Zero net flux in the penalty bound for oxide flow

A penalty solver for viscous oxide replaces div u = 0 by p = −L div u, where the constant L > 0 has the unit of a viscosity. If the boundary velocity carries no net flux, this changes the strain rate by at most ‖p‖/(cL). We locate the flux condition in the proof, drop it, and compute the new term for glass in a closed trench cell. At each "Predict", answer before you read on.

1. Premises

The flow is plane and fills a bounded, connected cross-section Ω with Lipschitz boundary and area |Ω|. The viscosity η is constant, and there is no inertia or body force. The strain rate of a velocity field v is ε(v) = ½(∇v + ∇vᵀ). The stress is 2ηε(u) − pI, with I the unit tensor, so force balance reads

div(2ηε(u)) = ∇p.

The velocity is prescribed as g on the whole boundary. With outward normal n, the net flux per unit area of the cross-section is

D = (1/|Ω|) ∮ g·n ds.

Brackets ⟨f⟩ denote the average over Ω. The norm is ‖f‖ = √⟨|f|²⟩, the L² norm divided by √|Ω|. For a tensor, |T|² = T:T is the sum of its squared components.

On such a domain the inf-sup theorem holds: there is a largest constant c > 0 such that every pressure field q with ⟨q⟩ = 0 satisfies

sup ⟨q div v⟩/‖ε(v)‖ ≥ c‖q‖.   (1)

The supremum runs over nonzero fields v that vanish on the boundary. Note that c is defined here with the strain-rate norm.

2. Where the assumption enters

Take D = 0. Let u, p be the incompressible solution with ⟨p⟩ = 0, and let u₁, p₁ be the penalty solution with the same boundary velocity. The divergence theorem gives ⟨div u⟩ = D, so we have already used the assumption once: without it u would not exist.

Put e = u₁ − u and r = p₁ − p. The field e vanishes on the boundary. Subtract the two force balances, multiply by any v that vanishes there too, and integrate by parts:

2η⟨ε(e):ε(v)⟩ = ⟨r div v⟩.   (2)

The penalty law gives div e = −(p + r)/L. Choose v = e and apply the Cauchy–Schwarz inequality:

2η‖ε(e)‖² = −(⟨rp⟩ + ‖r‖²)/L ≤ ‖r‖‖p‖/L.   (3)

Predict: we want to remove ‖r‖ by means of (1). What has to be checked first?

The mean of r has to vanish. A constant added to r drops out of (2), because ⟨div v⟩ = 0, so force balance cannot control that mean. The penalty law fixes it instead:

⟨r⟩ = ⟨p₁⟩ = −L⟨div u₁⟩ = −LD.   (4)

This is the second use of D = 0. With ⟨r⟩ = 0, equations (1) and (2) give c‖r‖ ≤ 2η‖ε(e)‖. Insert this in (3). The viscosity cancels, and

‖ε(e)‖ ≤ ‖p‖/(cL).   (5)

3. Dropping the assumption

Now let D ≠ 0. Write X = (x, y) for position, choose a constant symmetric tensor B with trace D, and split the boundary velocity as

g = g₀ + BX.

The field BX has divergence D and carries the whole flux, so g₀ carries none. From here on u, p, u₁, p₁ and e belong to g₀, and (5) holds for them.

Predict: what viscous force does BX exert, and what pressure does the penalty law assign to it?

Its strain rate is the constant B, so it exerts no force. Its pressure is the constant −LD, which has no gradient. By linearity, the penalty solution for the full boundary velocity is

u₂ = u₁ + BX,   p₂ = p₁ − LD.   (6)

There is no second solution. The difference z of two solutions vanishes on the boundary and obeys 2η‖ε(z)‖² + L‖div z‖² = 0, which forces z = 0.

Equation (6) contains the first correction: the strain rate gains B, and the pressure gains −LD. At fixed g₀ both are linear in B, and no higher terms follow.

Predict: the distance from the incompressible flow is now E = ‖ε(u₂ − u)‖ = ‖ε(e) + B‖. Can the two parts cancel?

They cannot. Since e vanishes on the boundary, each of its first derivatives averages to zero. The cross term 2B:⟨ε(e)⟩ therefore vanishes, leaving

E² = ‖ε(e)‖² + |B|².   (7)

Together with (5), this gives the corrected bound

|B| ≤ E ≤ √(|B|² + ‖p‖²/(cL)²).   (8)

A symmetric 2 × 2 tensor satisfies |B|² ≥ (tr B)²/2. Hence E ≥ |D|/√2 for every choice of B and every L. Raising L drives the penalty error to zero, leaves B unchanged, and increases the pressure offset in proportion to L.

4. A closed trench cell

Model borophosphosilicate glass at 900 °C as a Newtonian fluid with an assumed viscosity η = 1 × 10⁸ Pa s. It fills a long, closed cell of assumed elliptical cross-section, bounded by ψ = 0, where

ψ = 1 − x²/a² − y²/b².

Assume a half-width a = 100 nm and a half-depth b = 500 nm. All numbers below belong to this model at one instant. The averages we need are ⟨x⟩ = ⟨y⟩ = 0, ⟨x²⟩ = a²/4 and ⟨y²⟩ = b²/4.

For g₀ take the boundary value of the circulation

u = U(−2xy/b², −1 + 3x²/a² + y²/b²),

with an assumed speed U = 1 nm/s at the centre. This field is divergence-free and tangent to the wall. Force balance, ηΔu = ∇p, gives

p = Gy,   G = ηU(6/a² + 2/b²).

Then ‖p‖ = Gb/2 = 15.2 MPa, and

‖ε(u)‖ = U √(2/b² + (a²/2)(3/a² − 1/b²)²) = 0.0211 s⁻¹.

Predict: which simple field e vanishes on the wall and has a divergence proportional to y, as the penalty law suggests?

Try e = (0, Aψ), for which div e = −2Ay/b². Define

k = 1/√(1 + b²/(2a²)) = 0.272.

Force balance for the difference fields gives r = −4ηAy/(k²b²). The penalty law p + r = −L div e then fixes

A = Gb²/(2(L + 2η/k²)).

The strain rate of e has the yy component −2Ay/b² and two off-diagonal components −Ax/a². Averaging their squares gives ‖ε(e)‖ = A/(kb), that is,

‖ε(e)‖ = ‖p‖/(k(L + 2η/k²)).   (9)

Comparison with (5) as L grows shows that c ≤ k for this cell. We use (9) itself for the numbers, so the value of c is not needed.

5. The size of the correction

Let the sidewalls also advance into the glass, with the added boundary velocity (−sx, 0). Assume an inward speed V = 0.01 nm/s at mid-depth. Then s = V/a = 1.00 × 10⁻⁴ s⁻¹, and

B = diag(−s, 0),   D = −s,   |B| = s.

The pressure offset is +Ls, a compression. Equations (7) and (9) give, for three trial values of L:

L/η | ‖ε(e)‖ (s⁻¹) | E (s⁻¹) | offset Ls (MPa)
1000 | 5.44 × 10⁻⁴ | 5.53 × 10⁻⁴ | 10
10000 | 5.57 × 10⁻⁵ | 1.14 × 10⁻⁴ | 100
100000 | 5.58 × 10⁻⁶ | 1.00 × 10⁻⁴ | 1000

The flux correction s is 0.47 % of the strain rate of the circulation. In the middle row it is 1.8 times the penalty error, and the pressure offset is 6.6 times ‖p‖.

Predict: as L rises, which happens first? Does the offset reach ‖p‖, or does the penalty error fall to s?

The offset reaches ‖p‖ at Lₚ = ‖p‖/s, so Lₚ/η = 1520. By (9), the penalty error falls to s at

Lₑ = ‖p‖/(ks) − 2η/k²,

so Lₑ/η = 5560. The offset comes first. At Lₑ it is already 3.66 times ‖p‖, and by (7) no further increase of L can lower E by more than a factor √2.

The rising curve of the offset Ls/‖p‖ crosses 1 before the falling curve of the penalty error ‖ε(e)‖/s does, so no value of L brings both below 1. They are plotted against L/η for this cell, with s = 1.00 × 10⁻⁴ s⁻¹ and ‖p‖ = 15.2 MPa held fixed. The third curve, the distance E/s from the incompressible flow, follows the penalty error at small L and then levels off at 1, while the offset keeps growing.

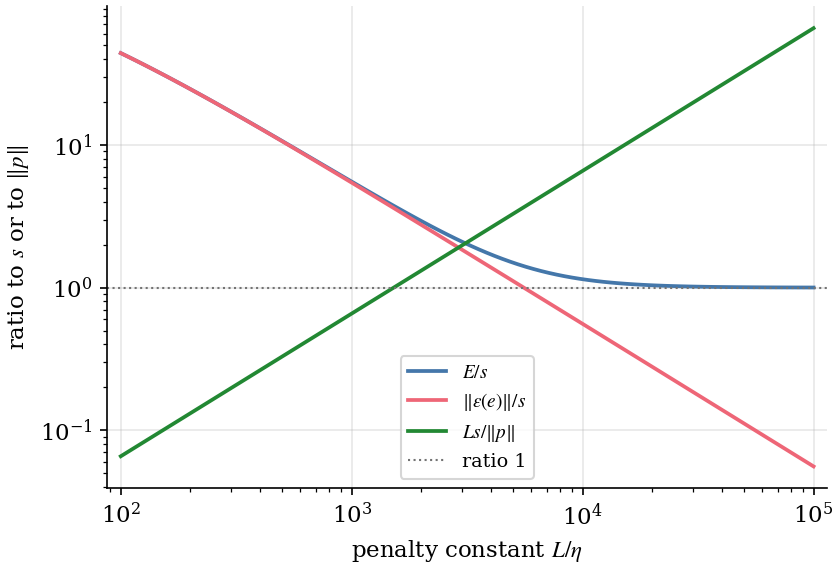

Predict: what change in the penalty law removes the offset without altering the velocity?

Subtract the mean divergence, so that the pressure is −L(div u₂ − D). This adds the constant LD to p₂ and leaves force balance untouched. By (6) the velocity is still u₂, while the pressure becomes p₁, of zero mean. Since u₂ − (u + BX) = e, the bound ‖p‖/(cL) holds again, now measured from the flow u + BX, whose uniform divergence D matches the flux through the wall.